\section*{Angular absorptance of a good conductor from its surface impedance}

\subsection*{Premises and the claim}

I take a flat boundary at $z=0$. Vacuum fills $z<0$, and a homogeneous, isotropic, non-magnetic conductor with a local, linear response fills $z>0$. Fields vary as $e^{-i\omega t}$, so the refractive index is
\begin{equation}
N=n+ik,\qquad n>0,\quad k>0,
\end{equation}
and the relative permittivity is $\varepsilon=N^2$, whose imaginary part $2nk$ is positive for an absorbing medium.

A plane wave arrives from the vacuum at an angle $\theta$ to the normal, with $0\le\theta<\pi/2$. The plane of incidence is the $xz$ plane. I write $C=\cos\theta$, $S=\sin\theta$, $k_0=\omega\sqrt{\mu_0\varepsilon_0}$ and $Z_0=\sqrt{\mu_0/\varepsilon_0}$. The absorptance $A$ is the absorbed fraction of the power that falls on the surface. The label s means an electric field normal to the plane of incidence, and p means an electric field in that plane.

With the normalised surface impedance $\zeta=1/N$ I define
\begin{equation}
A_0=4\,\mathrm{Re}\,\zeta=4\,\mathrm{Re}\frac1N=\frac{4n}{n^2+k^2}.
\end{equation}
The claim is
\begin{equation}
A_s\simeq A_0\cos\theta,\qquad A_p\simeq\frac{A_0}{\cos\theta},\qquad A_sA_p\simeq A_0^2 ,
\end{equation}
where $\simeq$ means that the ratio of the two sides tends to 1. The s law needs $|N|\gg1$. The p law, and with it the product, needs $\cos\theta\gg1/|N|$ as well.

\subsection*{The wave inside the conductor}

The tangential fields must match at every $x$, so the wave in the conductor has the same $x$ dependence as the incident wave. I write it as
\begin{equation}
e^{ik_0(Sx+qz)},\qquad q^2=N^2-S^2,\qquad q=a+ib .
\end{equation}
The imaginary and real parts of $q^2$ give
\begin{equation}
ab=nk,\qquad a^2-b^2=n^2-k^2-S^2 .
\end{equation}
The wave must decay into the conductor, so $b>0$. Since $nk>0$, it follows that $a>0$.

\subsection*{Surface impedance for each polarisation}

For s polarisation the electric field is $E_y$. Faraday's law, $\nabla\times\mathbf E=i\omega\mu_0\mathbf H$, gives
\begin{equation}
H_x=-\frac{1}{i\omega\mu_0}\frac{\partial E_y}{\partial z}=-\frac{q}{Z_0}E_y ,
\end{equation}
because $k_0/(\omega\mu_0)=1/Z_0$. Hence
\begin{equation}
E_y=-Z_0\zeta_s H_x,\qquad \zeta_s=\frac1q .
\end{equation}

For p polarisation the magnetic field is $H_y$. Amp\`ere's law, $\nabla\times\mathbf H=-i\omega\varepsilon_0N^2\mathbf E$, gives
\begin{equation}
E_x=\frac{1}{i\omega\varepsilon_0N^2}\frac{\partial H_y}{\partial z}=Z_0\zeta_pH_y,\qquad \zeta_p=\frac{q}{N^2},
\end{equation}
because $k_0/(\omega\varepsilon_0)=Z_0$. At normal incidence $q=N$, and both impedances equal $\zeta$. At any angle their product is $\zeta_s\zeta_p=\zeta^2$.

\subsection*{Reflection and absorptance before any expansion}

I let $r_s$ be the ratio of reflected to incident $E_y$ at the surface, and $r_p$ the ratio of reflected to incident $H_y$. The reflected wave has the opposite $z$ component of its wave vector. For s polarisation the total vacuum fields at $z=0$ are therefore
\begin{equation}
E_y=E_i(1+r_s),\qquad H_x=-\frac{C}{Z_0}E_i(1-r_s).
\end{equation}
Tangential fields are continuous, so their ratio equals the one in the conductor:
\begin{equation}
1+r_s=C\zeta_s(1-r_s)\quad\Rightarrow\quad r_s=\frac{C\zeta_s-1}{C\zeta_s+1}.
\end{equation}
For p polarisation
\begin{equation}
H_y=H_i(1+r_p),\qquad E_x=Z_0C H_i(1-r_p),
\end{equation}
and the same matching gives
\begin{equation}
C(1-r_p)=\zeta_p(1+r_p)\quad\Rightarrow\quad r_p=\frac{C-\zeta_p}{C+\zeta_p}.
\end{equation}

The conductor fills the half-space and the wave in it decays, so all power that is not reflected is absorbed: $A=1-|r|^2$. For any complex $w$ I have $|1+w|^2-|1-w|^2=4\,\mathrm{Re}\,w$. With $w=C\zeta_s$ for s, and $w=\zeta_p/C$ for p, this yields
\begin{equation}
A_s=\frac{4C\,\mathrm{Re}\,\zeta_s}{|1+C\zeta_s|^2},\qquad
A_p=\frac{4C\,\mathrm{Re}\,\zeta_p}{|C+\zeta_p|^2}.
\end{equation}
No expansion has been made so far.

\subsection*{Why the real part may be replaced}

For large $|N|$ I want to replace $\zeta_s$ and $\zeta_p$ by $\zeta$. A small relative change of a complex number does not by itself guarantee a small relative change of its real part, and here $n$ may be much smaller than $k$. The real parts therefore need their own bounds.

From $a^2+b^2=|q|^2$ and the expression for $a^2-b^2$ I get
\begin{equation}
n^2-a^2=\tfrac12\left(|N|^2-|q|^2+S^2\right),\qquad
b^2-k^2=\tfrac12\left(|q|^2-|N|^2+S^2\right).
\end{equation}
Since $|q|^2=|N^2-S^2|$, the triangle inequality gives $\big||q|^2-|N|^2\big|\le S^2$. Both differences therefore lie between $0$ and $S^2$.

I set $x=S^2/|N|^2$ and assume $|N|^2>2$, so that $2x<1$. At least one of $n^2$ and $k^2$ is no smaller than $|N|^2/2$. If it is $n^2$, then
\begin{equation}
\frac{a^2}{n^2}\ge1-\frac{S^2}{n^2}\ge1-2x .
\end{equation}
If it is $k^2$, I use $a/n=k/b$ and find
\begin{equation}
\frac{a^2}{n^2}=\frac{k^2}{b^2}\ge\frac{1}{1+S^2/k^2}\ge\frac1{1+2x}\ge1-2x .
\end{equation}
In either case
\begin{equation}
\sqrt{1-2x}\le\frac an\le1 .
\end{equation}

Next come the real parts of the impedances. The first is $\mathrm{Re}\,\zeta_s=a/|q|^2$. For the second I multiply out $q(N^*)^2$ and use $nk=ab$:
\begin{equation}
\mathrm{Re}\,\zeta_p=\frac{a(n^2-k^2)+2nkb}{|N|^4}
=\frac{a(n^2-k^2+2b^2)}{|N|^4}
=\frac{a(|q|^2+S^2)}{|N|^4}.
\end{equation}
The last step uses $2b^2=|q|^2-n^2+k^2+S^2$. With $\mathrm{Re}\,\zeta=n/|N|^2$ the bounds on $a/n$ and $|q|^2$ give
\begin{equation}
\frac{\sqrt{1-2x}}{1+x}\le\frac{\mathrm{Re}\,\zeta_s}{\mathrm{Re}\,\zeta}\le\frac1{1-x},\qquad
\sqrt{1-2x}\le\frac{\mathrm{Re}\,\zeta_p}{\mathrm{Re}\,\zeta}\le1+2x .
\end{equation}
Because $x\le1/|N|^2$, both ratios tend to 1 as $|N|$ grows, whatever the angle and whatever the ratio of $n$ to $k$.

\subsection*{The two angular laws}

For s polarisation the remaining factor is $|1+C\zeta_s|^2$. Since $C\le1$ and $|q|^2\ge|N|^2-1$,
\begin{equation}
|C\zeta_s|\le\frac{1}{\sqrt{|N|^2-1}},
\end{equation}
which tends to zero. The factor tends to 1, and
\begin{equation}
A_s\simeq4\cos\theta\,\mathrm{Re}\frac1N=A_0\cos\theta
\end{equation}
at every angle considered.

For p polarisation I divide numerator and denominator by $C^2$:
\begin{equation}
A_p=\frac{4\,\mathrm{Re}\,\zeta_p}{C}\,\frac{1}{|1+\zeta_p/C|^2},\qquad
\frac{\sqrt{|N|^2-1}}{|N|^2}\le|\zeta_p|\le\frac{\sqrt{|N|^2+1}}{|N|^2}.
\end{equation}
If $C|N|\gg1$, the upper bound makes $|\zeta_p|/C$ small, and
\begin{equation}
A_p\simeq\frac{4}{\cos\theta}\,\mathrm{Re}\frac1N=\frac{A_0}{\cos\theta}.
\end{equation}
The condition is also necessary. As $\mathrm{Re}\,\zeta_p>0$,
\begin{equation}
|1+\zeta_p/C|^2\ge1+\frac{|\zeta_p|^2}{C^2},
\end{equation}
and the lower bound on $|\zeta_p|$ keeps this factor away from 1 when $C|N|$ stays bounded.

\subsection*{How the growth towards grazing ends}

The factor $1/\cos\theta$ grows without limit, while $A_p\le1$. To see what replaces it I need the denominator $|C+\zeta_p|$ at all angles. With $u=q/N$ I have $\zeta_p=u\zeta$ and $u^2=1-S^2/N^2$. Both $q$ and $N$ lie in the first quadrant, so $\mathrm{Re}\,u>0$ and
\begin{equation}
|u-1|=\frac{x}{|u+1|}\le x .
\end{equation}
Since $\mathrm{Re}\,\zeta>0$, also $|\zeta|\le|C+\zeta|$. Replacing $\zeta_p$ by $\zeta$ thus changes $|C+\zeta_p|$ by at most the fraction $x$, and for $|N|\gg1$
\begin{equation}
A_p\simeq\frac{4C\,\mathrm{Re}\,\zeta}{|C+\zeta|^2}
=\frac{4\,\mathrm{Re}\,\zeta}{C+|\zeta|^2/C+2\,\mathrm{Re}\,\zeta}
\end{equation}
holds up to grazing incidence. The sum $C+|\zeta|^2/C$ is smallest at $C=|\zeta|$, by the inequality of arithmetic and geometric means. The expression therefore peaks at
\begin{equation}
\cos\theta_m=\frac1{|N|},\qquad A_{p,m}=\frac{2n}{|N|+n}.
\end{equation}
At this angle $A_0/\cos\theta_m=4n/|N|$, which exceeds the peak value by the factor $2(1+n/|N|)$. 

\subsection*{The same laws from the dissipated power}

The power that enters the conductor per unit area is $\tfrac12Z_0\,\mathrm{Re}\,\zeta_j\,|H_t|^2$, where $j$ is s or p and $H_t$ is the total tangential magnetic field. If the incident wave has magnetic amplitude $H_i$, the reflection coefficients give
\begin{equation}
|H_t|_s=\frac{2CH_i}{|1+C\zeta_s|},\qquad |H_t|_p=\frac{2CH_i}{|C+\zeta_p|}.
\end{equation}
Under the conditions of the two laws these become $2CH_i$ and $2H_i$. The incident power per unit area of surface is $\tfrac12Z_0H_i^2C$. Division gives $4C\,\mathrm{Re}\,\zeta$ for s and $4\,\mathrm{Re}\,\zeta/C$ for p.

This shows where the opposite angular factors come from. Both polarisations have the same surface resistance in the limit, and both share the factor $C$ in the incident power. In s polarisation the tangential magnetic field falls as $C$, so the heating falls as $C^2$. In p polarisation the magnetic field lies in the surface, and the heating per unit area does not depend on the angle.

I can also integrate the heat over depth. Its density is $\tfrac12\omega\varepsilon_0(2nk)|\mathbf E|^2$, and $|\mathbf E|^2$ decays as $e^{-2bk_0z}$. In s polarisation the field at the surface is $E_i(1+r_s)$, so
\begin{equation}
A_s=\frac{2nk}{C}|1+r_s|^2\int_0^\infty e^{-2bk_0z}\,k_0\,dz
=\frac{a}{C}\left|\frac{2C\zeta_s}{1+C\zeta_s}\right|^2 .
\end{equation}
With $a|\zeta_s|^2=\mathrm{Re}\,\zeta_s$ this is the absorptance found from reflection. In p polarisation the electric field has the components $E_x=Z_0qH_y/N^2$ and $E_z=-Z_0SH_y/N^2$. The corresponding integral is
\begin{equation}
A_p=\frac{a(|q|^2+S^2)}{C|N|^4}\left|\frac{2C}{C+\zeta_p}\right|^2
=\frac{4C\,\mathrm{Re}\,\zeta_p}{|C+\zeta_p|^2},
\end{equation}
again in agreement.

\subsection*{Consequences for a pair of readings}

Where both laws hold, multiplication and division separate the material from the geometry:
\begin{equation}
A_0\simeq\sqrt{A_sA_p},\qquad \cos\theta\simeq\sqrt{\frac{A_s}{A_p}} .
\end{equation}
The product carries no angle, and the ratio carries no optical constant. For unpolarised light the absorptance is the mean
\begin{equation}
\frac{A_s+A_p}{2}\simeq\frac{A_0}{2}\left(C+\frac1C\right)
=A_0\left[1+\frac{(1-C)^2}{2C}\right].
\end{equation}
For small $\theta$, $1-C$ is of order $\theta^2$, so the correction to $A_0$ in the bracket starts at order $\theta^4$.

\subsection*{Illustration: a model wiring metal in the infrared}

I take a vacuum wavelength of 3000~nm and an angle of incidence of 30 degrees. The conductor is a model wiring metal with a free-carrier permittivity,
\begin{equation}
\varepsilon=1-\frac{(E_p/E)^2}{1+i\Gamma/E},
\end{equation}
where $E$ is the photon energy, $E_p$ the plasma energy and $\Gamma$ the damping energy. I assume $E_p=9$~eV and $\Gamma=0.05$~eV. The results belong to this model.

The photon energy is 0.413~eV. The square root of $\varepsilon$ in the first quadrant gives
\begin{equation}
n=1.31,\qquad k=21.6,\qquad |N|=21.7 .
\end{equation}
The parameter of the p law is $|N|\cos\theta=18.8$, which is larger than 10. The surface impedance gives $A_0=1.11$ percent. I compare the two laws with the absorptances before expansion:

\begin{center}
\begin{tabular}{lcc}
Quantity & Angular law (percent) & Before expansion (percent)\\
\hline
$A_s$ & 0.964 & 0.957\\
$A_p$ & 1.28 & 1.27\\
$\sqrt{A_sA_p}$ & 1.11 & 1.10
\end{tabular}
\end{center}

The s law lies above the unexpanded value by 0.72 percent of that value, and the p law by 0.85 percent. For the same model the peak of $A_p$ follows from $\cos\theta_m=1/|N|$. It lies at 87.4 degrees, and its height is 11.4 percent.

The growth of $A_p$ as $1/\cos\theta$ ends where $|\zeta|^2/C$ overtakes $C$ in the denominator, at $\cos\theta_m=1/|N|$. The figure shows this for the model metal, with both absorptances before expansion and their angular laws plotted against $\cos\theta$ at a wavelength of 3000~nm, with $E_p=9$~eV and $\Gamma=0.05$~eV. Towards grazing incidence, on the left, $A_p$ leaves its law, peaks and falls, while $A_s$ stays close to its law throughout.

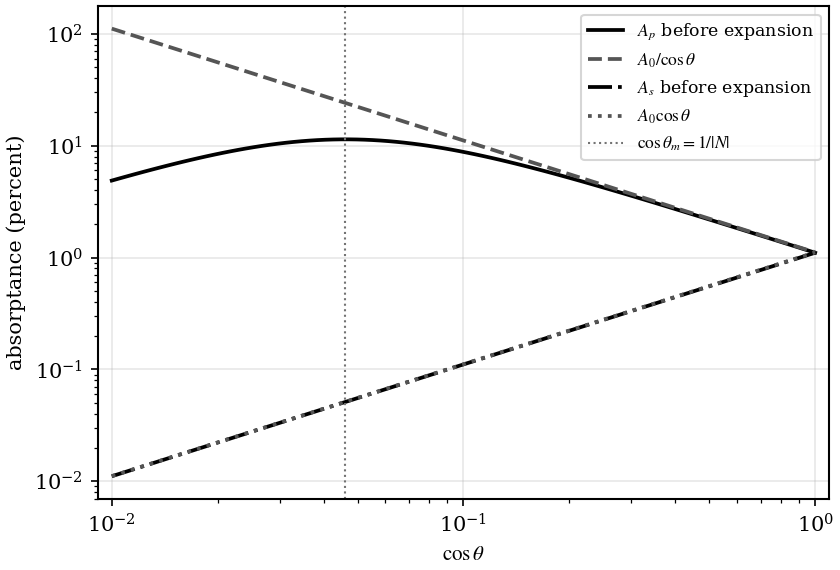

At 30 degrees the model metal thus absorbs 0.964 percent of s-polarised and 1.28 percent of p-polarised light according to the angular laws.